# Valence trapping in the Piepho–Krausz–Schatz model

## Premises

**Student:** Two equivalent ions share one extra electron, so the Hamiltonian prefers neither. How can the electron be trapped on one of them, and how can there be a sharp criterion for it?

**Lecturer:** The criterion concerns the shape of the lowest Born–Oppenheimer surface. We call the valence *trapped* when that surface has two equivalent minima with unequal site populations, and *delocalised* when it has a single minimum with equal populations. Four premises define the Piepho–Krausz–Schatz model.

1. Two equivalent sites, L and R, carry one orbital each. The orbitals are orthonormal and share one electron, so the occupations obey $n_L+n_R=1$.
2. Each site has one harmonic distortion coordinate, $x_L$ or $x_R$. The two have the same mass $\mu$ and frequency $\omega$, whatever the occupation, and no elastic coupling. Energies are measured in units of $\hbar\omega$ and distortions in units of $\sqrt{\hbar/\mu\omega}$.
3. The orbital energy on a site changes by $-\kappa x$, where $x$ is that site's distortion and $\kappa>0$.
4. The transfer matrix element between the orbitals is $-\varepsilon$, real and independent of the distortions.

In the basis $|L\rangle,|R\rangle$ we use the Pauli matrices $\sigma_z=n_L-n_R$ and $\sigma_x=|L\rangle\langle R|+|R\rangle\langle L|$. The Hamiltonian without the nuclear kinetic energy is then

$$V=\tfrac12\left(x_L^2+x_R^2\right)-\kappa\left(x_Ln_L+x_Rn_R\right)-\varepsilon\sigma_x. \tag{1}$$

**Student:** A Jahn–Teller effect needs a degenerate level, and you have kept one orbital per site.

**Lecturer:** Take that orbital to be one component of a degenerate level, and $x$ to be the distortion that lowers it. Premise 1 excludes the other components. Without transfer, the occupied site has the energy

$$\tfrac12x^2-\kappa x=\tfrac12(x-\kappa)^2-\tfrac12\kappa^2 .$$

It relaxes to $x=\kappa$ and gains what we call the Jahn–Teller energy, $E_{\rm JT}=\tfrac12\kappa^2\hbar\omega$ in ordinary units.

## One coordinate and two surfaces

**Student:** Equation (1) still has two coordinates. What entitles you to draw a curve against one?

**Lecturer:** The orthogonal transformation

$$u=\frac{x_L+x_R}{\sqrt2},\qquad q=\frac{x_L-x_R}{\sqrt2}.$$

It preserves the sum of squares and the form of the kinetic energy. Because $n_L+n_R=1$, the coupling becomes $x_Ln_L+x_Rn_R=(u+q\sigma_z)/\sqrt2$. Define $\lambda=\kappa/\sqrt2$, so that

$$\lambda^2=\frac{E_{\rm JT}}{\hbar\omega}. \tag{2}$$

Then

$$V=\left[\tfrac12(u-\lambda)^2-\tfrac12\lambda^2\right]+\tfrac12q^2-\lambda q\,\sigma_z-\varepsilon\sigma_x .$$

The bracket contains no electronic operator. The coordinate $u$ is therefore an independent oscillator, the same for every electronic state, and we drop it together with its constant energy. Replacing $|R\rangle$ by $-|R\rangle$ reverses $\sigma_x$ and leaves $\sigma_z$ unchanged, so we may also replace $\varepsilon$ by $|\varepsilon|$. With $p=-i\,\partial/\partial q$, what remains is

$$H=\tfrac12p^2+\tfrac12q^2-\lambda q\,\sigma_z-|\varepsilon|\sigma_x. \tag{3}$$

We take $\varepsilon\neq0$ unless we say otherwise.

**Student:** The last two terms do not commute, so I cannot minimise them separately.

**Lecturer:** We diagonalise them together at fixed $q$, leaving out $p^2/2$. That is the Born–Oppenheimer step. The Pauli matrices anticommute and each squares to the identity, so

$$\left(\lambda q\,\sigma_z+|\varepsilon|\sigma_x\right)^2=W^2,\qquad W=\sqrt{\varepsilon^2+\lambda^2q^2}.$$

The matrix in parentheses is traceless, so its eigenvalues are $\pm W$, and the adiabatic surfaces are

$$E_\pm(q)=\tfrac12q^2\pm\sqrt{\varepsilon^2+\lambda^2q^2}. \tag{4}$$

For the eigenvectors, define an angle $\theta$ between $0$ and $\pi$ by $\cos\theta=\lambda q/W$ and $\sin\theta=|\varepsilon|/W$. The electronic part of (3) is $-W(\cos\theta\,\sigma_z+\sin\theta\,\sigma_x)$, and the states belonging to $E_-$ and $E_+$ are

$$\begin{aligned}\phi_-&=\cos\tfrac\theta2\,|L\rangle+\sin\tfrac\theta2\,|R\rangle,\\ \phi_+&=-\sin\tfrac\theta2\,|L\rangle+\cos\tfrac\theta2\,|R\rangle.\end{aligned} \tag{5}$$

The population imbalance in the lower state is

$$m(q)=\langle\phi_-|\sigma_z|\phi_-\rangle=\cos\theta=\frac{\lambda q}{W}. \tag{6}$$

## The criterion

**Student:** Now you will set a derivative to zero. That gives stationary points, and I want to know that they are the global minima.

**Lecturer:** Then complete a square. From the definition of $W$ we have $q^2=(W^2-\varepsilon^2)/\lambda^2$, and therefore

$$E_-=\frac{W^2-\varepsilon^2}{2\lambda^2}-W=\frac{(W-\lambda^2)^2}{2\lambda^2}-\frac{\lambda^2}{2}-\frac{\varepsilon^2}{2\lambda^2}. \tag{7}$$

All dependence on $q$ is in the square. As $|q|$ grows from zero, $W$ increases strictly from $|\varepsilon|$ without bound, so there are two cases.

If $\lambda^2\le|\varepsilon|$, then $W-\lambda^2$ starts non-negative and increases. The lower surface has a single minimum, at $q=0$, with energy $-|\varepsilon|$. Equation (6) gives $m=0$ there, and the valence is delocalised.

If $\lambda^2>|\varepsilon|$, then $W-\lambda^2$ starts negative and passes once through zero. The square first falls and then rises, so $q=0$ is a maximum, and the global minima lie where $W=\lambda^2$. Solving $\varepsilon^2+\lambda^2q^2=\lambda^4$ gives $q=\pm q_0$, with

$$\boxed{\,q_0^2=\lambda^2-\frac{\varepsilon^2}{\lambda^2}\qquad\text{for}\qquad\lambda^2>|\varepsilon|\,} \tag{8}$$

At these minima (6) and (7) give

$$m=\pm m_0,\qquad m_0=\sqrt{1-\frac{\varepsilon^2}{\lambda^4}},\qquad E_{\min}=-\frac{\lambda^2}{2}-\frac{\varepsilon^2}{2\lambda^2}. \tag{9}$$

The populations are unequal, so $\lambda^2>|\varepsilon|$ is necessary and sufficient for trapping.

**Student:** And the barrier between the wells?

**Lecturer:** It is the value of the square in (7) at $q=0$, where $W=|\varepsilon|$:

$$E_b=E_-(0)-E_-(q_0)=\frac{\left(\lambda^2-|\varepsilon|\right)^2}{2\lambda^2}. \tag{10}$$

As $|\varepsilon|$ rises to $\lambda^2$, the quantities $q_0$, $m_0$ and $E_b$ all go continuously to zero. In the opposite limit, $\varepsilon\to0$, we get $m_0\to1$ and $E_{\min}\to-\lambda^2/2$. Adding the $-\lambda^2/2$ that we dropped with $u$ gives $-\lambda^2$, which by (2) is the Jahn–Teller energy gain of a single site.

**Student:** I distrust the threshold. For the single site, any linear coupling beat the quadratic restoring force. Why should a weak coupling fail here?

**Lecturer:** Because the energy gain is no longer linear. At $\varepsilon=0$ the two electronic states are degenerate at $q=0$, we have $W=\lambda|q|$, and any $\lambda>0$ produces minima at $\pm\lambda$. With transfer, the surfaces are separated by $2W\ge2|\varepsilon|$ and do not intersect. Expanding the square root for $\lambda|q|<|\varepsilon|$ gives

$$E_-=-|\varepsilon|+\frac12\left(1-\frac{\lambda^2}{|\varepsilon|}\right)q^2+\frac{\lambda^4}{8|\varepsilon|^3}\,q^4+O(q^6). \tag{11}$$

The electronic gain now starts at order $q^2$, the same order as the elastic cost, and it wins when $\lambda^2/|\varepsilon|>1$. An instability of this kind, caused by mixing two separated states, is called a pseudo-Jahn–Teller instability. At the threshold the quadratic term vanishes and the positive quartic term keeps a single minimum, which is why equality belongs to the delocalised case.

## The optical energy

**Student:** Is the energy needed to move the electron with light then the barrier?

**Lecturer:** No. We define the optical energy by the Franck–Condon principle, as the vertical gap at a minimum of the lower surface. By (4) that gap is $2W$. We found $W=\lambda^2$ at a trapped minimum and $W=|\varepsilon|$ at the delocalised one, so

$$E_{\rm op}=\begin{cases}2\lambda^2,&\lambda^2>|\varepsilon|,\\ 2|\varepsilon|,&\lambda^2\le|\varepsilon|.\end{cases} \tag{12}$$

The two branches meet at the threshold.

**Student:** The first line has no $\varepsilon$ in it. Have you assumed weak transfer somewhere?

**Lecturer:** We made no expansion in reaching it. The gap is $2\sqrt{\varepsilon^2+\lambda^2q_0^2}$, and (8) says that $\lambda^2q_0^2=\lambda^4-\varepsilon^2$. More transfer pulls the minima inward, and the two changes cancel.

The transfer does appear in the transition dipole. Treat the electron as a point charge $-e$ at position $-d/2$ on L and $+d/2$ on R. Its dipole operator is $D=\tfrac12ed\,\sigma_z$, and (5) gives

$$\left|\langle\phi_+|D|\phi_-\rangle\right|=\tfrac12ed\sin\theta=\tfrac12ed\,\frac{|\varepsilon|}{W}.$$

This equals $\tfrac12ed\,|\varepsilon|/\lambda^2$ at a trapped minimum and $\tfrac12ed$ at the delocalised one.

## Restoring the nuclear motion

**Student:** My first objection stands. You obtained a lopsided state by discarding the nuclear kinetic energy. That operator differentiates the electronic states too.

**Lecturer:** It does. Differentiating $\cos\theta=\lambda q/W$ gives $-\theta'\sin\theta=\lambda\varepsilon^2/W^3$, so $\theta'=-\lambda|\varepsilon|/W^2$. By (5) the non-adiabatic coupling is

$$\left\langle\phi_+\middle|\frac{\partial\phi_-}{\partial q}\right\rangle=\frac{\theta'}{2}=-\frac{\lambda|\varepsilon|}{2\left(\varepsilon^2+\lambda^2q^2\right)}. \tag{13}$$

Its magnitude is $|\varepsilon|/(2\lambda^3)$ at a trapped minimum and peaks at $\lambda/(2|\varepsilon|)$ on top of the barrier. To keep this coupling, we work with the full Hamiltonian (3).

Let $\Pi$ exchange the sites and reverse $q$; it is $\sigma_x$ combined with $q\to-q$. Both $q$ and $\sigma_z$ change sign under $\Pi$, so $\Pi$ commutes with $H$. The eigenstates can be chosen with parity $\eta=\pm1$, in the form

$$\Psi_\eta=\frac{1}{\sqrt2}\left[\chi_\eta(q)\,|L\rangle+\eta\,\chi_\eta(-q)\,|R\rangle\right],$$

with $\chi_\eta$ real and normalised. The two components have equal norms, so $\langle\sigma_z\rangle=0$ in each of these states, whatever the value of $\lambda$.

**Student:** Then I was right, and nothing is trapped.

**Lecturer:** You are right about states of definite parity. Now take the lowest state of each parity, and call their energy difference, odd minus even, $\Delta$. In the superposition $(\Psi_++\Psi_-)/\sqrt2$ the diagonal terms of $\sigma_z$ vanish, and the cross terms give, at time $\tau$,

$$\langle\sigma_z\rangle=\cos(\Delta\,\omega\tau)\int\chi_+(q)\,\chi_-(q)\,dq. \tag{14}$$

An imbalance prepared in this way reverses after the time $\pi/(\omega|\Delta|)$. The criterion (8) decides whether there are two wells, and $\Delta$ decides how long this imbalance keeps its sign.

To compute $\Delta$, insert $\Psi_\eta$ into $H\Psi=E\Psi$ and take the $|L\rangle$ component:

$$\left(\tfrac12p^2+\tfrac12q^2-\lambda q\right)\chi_\eta(q)-\eta|\varepsilon|\,\chi_\eta(-q)=E\,\chi_\eta(q).$$

Expand $\chi_\eta$ in harmonic oscillator states $|n\rangle$, with $n=0,1,2,\dots$ They have energy $n+\tfrac12$ and parity $(-1)^n$, and $\langle n+1|q|n\rangle=\sqrt{(n+1)/2}$. For each $\eta$ we obtain a symmetric tridiagonal matrix,

$$H_{nn}=n+\tfrac12-\eta|\varepsilon|(-1)^n,\qquad H_{n,n+1}=-\lambda\sqrt{\frac{n+1}{2}}. \tag{15}$$

Its eigenvalues are the vibronic levels, with the non-adiabatic coupling included.

## Double exchange

**Student:** So far the electron has no spin. If the ions are magnetic, why should the transfer be a single number?

**Lecturer:** It becomes one number for each total spin. We add two premises, with spins measured in units of $\hbar$.

5. Each site has a core of spin $S_0>0$, with operators $\mathbf S_L$ and $\mathbf S_R$. Hund coupling is taken to be infinitely strong: we retain the states in which the electron's spin $\mathbf s$ and the core of the occupied site add to $S_0+\tfrac12$.
6. The bare transfer element is $-t$, with $t>0$ in ordinary energy units. Neither the transfer nor the coupling to the distortions acts on any spin.

The total spin $S$ and its projection $M$ are then conserved. Coupling $S_0+\tfrac12$ on the occupied site to $S_0$ on the other gives each of the values $S=\tfrac12,\tfrac32,\dots,2S_0+\tfrac12$ once. For given $S$ and $M$ there is thus one allowed spin state $|\ell\rangle$ with the electron on L, and one, $|r\rangle$, with the electron on R. Each such sector is the two-state problem (1), with transfer element $-t\langle\ell|r\rangle$. We choose phases so that the overlap $w=\langle\ell|r\rangle$ is real and non-negative.

**Student:** Can you find that overlap without quoting a recoupling coefficient?

**Lecturer:** Yes, with projectors. If $\mathbf s$ couples to a spin $\mathbf K$ to give total spin $J$, then

$$2\,\mathbf s\cdot\mathbf K=J(J+1)-K(K+1)-\tfrac34. \tag{16}$$

For $K=S_0$ this equals $S_0$ when $J=S_0+\tfrac12$, and $-(S_0+1)$ when $J=S_0-\tfrac12$. The projector on the allowed states of site L is therefore

$$P_L=\frac{2\,\mathbf s\cdot\mathbf S_L+S_0+1}{2S_0+1},$$

and $P_R$ has the same form with $\mathbf S_R$. With the total core spin $\mathbf S_c=\mathbf S_L+\mathbf S_R$, their sum is

$$P_L+P_R=\frac{2\,\mathbf s\cdot\mathbf S_c+2S_0+2}{2S_0+1}.$$

We find the eigenvalues of this sum in two ways. For $S<2S_0+\tfrac12$, the states of the three spins with given $S$ and $M$ span two dimensions, labelled by $S_c=S-\tfrac12$ and $S_c=S+\tfrac12$. Equation (16), with $K=S_c$ and $J=S$, gives $2\,\mathbf s\cdot\mathbf S_c=S-\tfrac12$ for the first and $-S-\tfrac32$ for the second. The eigenvalues are thus

$$1\pm\frac{S+\tfrac12}{2S_0+1}.$$

In the same space $P_L+P_R=|\ell\rangle\langle\ell|+|r\rangle\langle r|$. Acting on $|\ell\rangle\pm|r\rangle$, this operator returns the same vector multiplied by $1\pm w$. Comparison gives

$$w=\frac{S+\tfrac12}{2S_0+1}.$$

For $S=2S_0+\tfrac12$ the space has one dimension, so $|\ell\rangle=|r\rangle$ and $w=1$, which the same formula gives. Hence

$$\boxed{\,|\varepsilon_S|=\frac{B\left(S+\tfrac12\right)}{\hbar\omega},\qquad B=\frac{t}{2S_0+1}\,} \tag{17}$$

where $B$ is the double-exchange parameter in ordinary energy units.

**Student:** Then one pair could be trapped in one spin state and delocalised in another.

**Lecturer:** It can. Insert (2) and (17) into (8). The factor $\hbar\omega$ cancels, and the state of spin $S$ is trapped when

$$E_{\rm JT}>B\left(S+\tfrac12\right). \tag{18}$$

The right side runs from $B$ to $t$. All spin states are trapped if $E_{\rm JT}>t$, and none is if $E_{\rm JT}\le B$. Between those bounds the low spins are trapped and the high spins are delocalised.

The spin dependence of the minimum energy changes too. From (9) and the delocalised value $-|\varepsilon|$,

$$\hbar\omega E_{\min}=\begin{cases}-\dfrac{E_{\rm JT}}{2}-\dfrac{B^2\left(S+\tfrac12\right)^2}{2E_{\rm JT}},&\text{trapped},\\[2ex] -B\left(S+\tfrac12\right),&\text{delocalised}.\end{cases} \tag{19}$$

Since $(S+\tfrac12)^2=S(S+1)+\tfrac14$, the trapped minima follow the $S(S+1)$ pattern of a ferromagnetic Heisenberg coupling, while the delocalised minima are linear in $S$. Both branches fall with increasing $S$ and they join at the threshold, so the highest spin has the lowest minimum.

Equations (8) to (12) hold for the adiabatic surfaces under premises 1 to 4. Equations (14) and (15) hold under the same premises with the nuclear motion included, and (17) to (19) need premises 5 and 6 as well.

## A model manganite pair

**Student:** Show me a case in which the spin decides the outcome.

**Lecturer:** Take a model of a Mn³⁺/Mn⁴⁺ pair in a doped manganite, with configurations $d^4$ and $d^3$. We assume that three $t_{2g}$ electrons on each site form a core with spin $S_0$ = 1.5, and that the remaining electron moves between one $e_g$ orbital on each site. We also assume a vibrational quantum $\hbar\omega$ of 50 meV, a Jahn–Teller energy $E_{\rm JT}$ of 250 meV and a bare transfer $t$ of 400 meV. The results belong to this model pair and are not measured properties of a manganite.

Equation (2) gives $\lambda^2$ = 5, and (17) gives $B=t/4$ = 100 meV. By (18), trapping requires $S+\tfrac12$ to be less than 2.50, which holds for $S=\tfrac12$ and $\tfrac32$ and fails for $S=\tfrac52$ and $\tfrac72$.

The criterion (18) shows in the shape of the lower surface (4), plotted here for each total spin with $\hbar\omega$ = 50 meV, $E_{\rm JT}$ = 250 meV and $t$ = 400 meV held fixed. For $S=\tfrac12$ two wells lie at $q=\pm$2.05, and for $S=\tfrac32$ they have moved in to $\pm$1.34, with a barrier of only 5 meV between them. For $S=\tfrac52$ and $\tfrac72$ a single minimum remains at $q=0$, and each step up in spin lowers the whole surface.

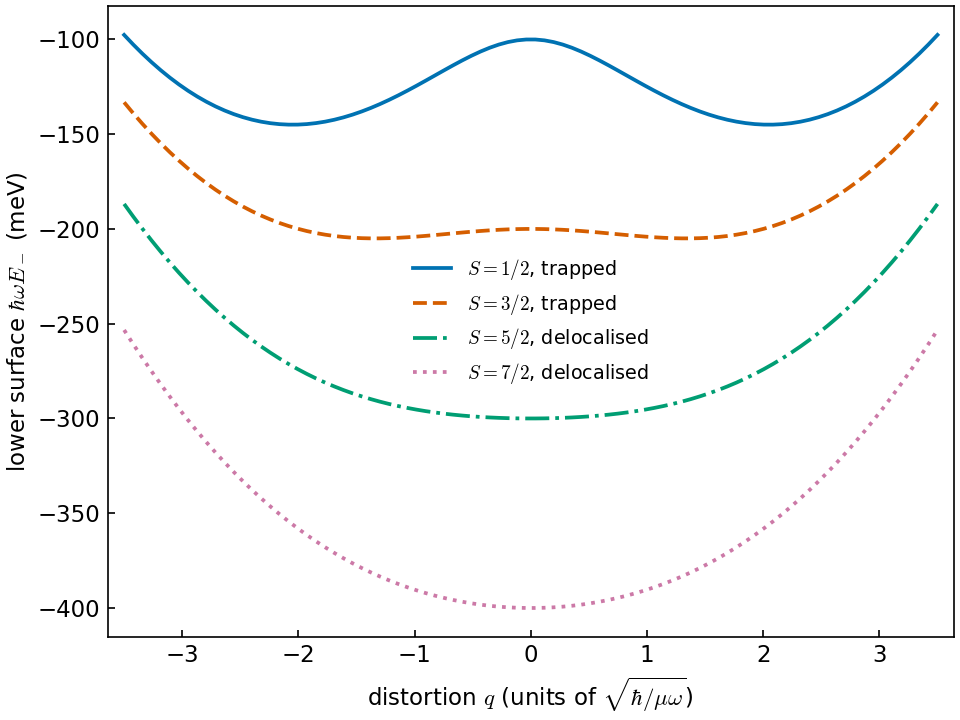

The table follows from (8) to (10), (12), (17) and (19). The last row comes from diagonalising (15) with 30 oscillator states for each parity; using 40 changes those entries by less than one part in a million.

| | $S=\tfrac12$ | $S=\tfrac32$ | $S=\tfrac52$ | $S=\tfrac72$ |
|---|---|---|---|---|
| $\lvert\varepsilon_S\rvert$ | 2 | 4 | 6 | 8 |
| Valence | trapped | trapped | delocalised | delocalised |
| Distortion $q_0$ at the minimum | 2.05 | 1.34 | 0 | 0 |
| Imbalance $m_0$ at the minimum | 0.917 | 0.600 | 0 | 0 |
| Barrier (meV) | 45 | 5 | none | none |
| Optical energy (meV) | 500 | 500 | 600 | 800 |
| Minimum energy (meV) | −145 | −205 | −300 | −400 |
| Splitting $\hbar\omega\Delta$ (meV) | 3.15 | 15.3 | 26.1 | 32.3 |

**Student:** The two trapped states have the same optical energy, but the barrier for $S=\tfrac32$ is much smaller than the vibrational quantum. Does any level lie below it?

**Lecturer:** None does. Compare the eigenvalues of (15) with the barrier top, $E_-(0)=-|\varepsilon_S|$. For $S=\tfrac32$ the lowest vibronic level lies 4.48 meV above the top, although the surface has two wells. For $S=\tfrac12$ the lowest even and odd levels both lie below the top, by 24.4 meV and 21.2 meV. They form a tunnelling doublet, and by (14) an imbalance prepared from them reverses after 656 fs, against 135 fs for $S=\tfrac32$.

In this model pair, raising the total spin from $\tfrac12$ to $\tfrac72$ at fixed Jahn–Teller energy multiplies the transfer by four, removes a barrier of 45 meV, and raises the optical energy from $2E_{\rm JT}$ = 500 meV to $2t$ = 800 meV.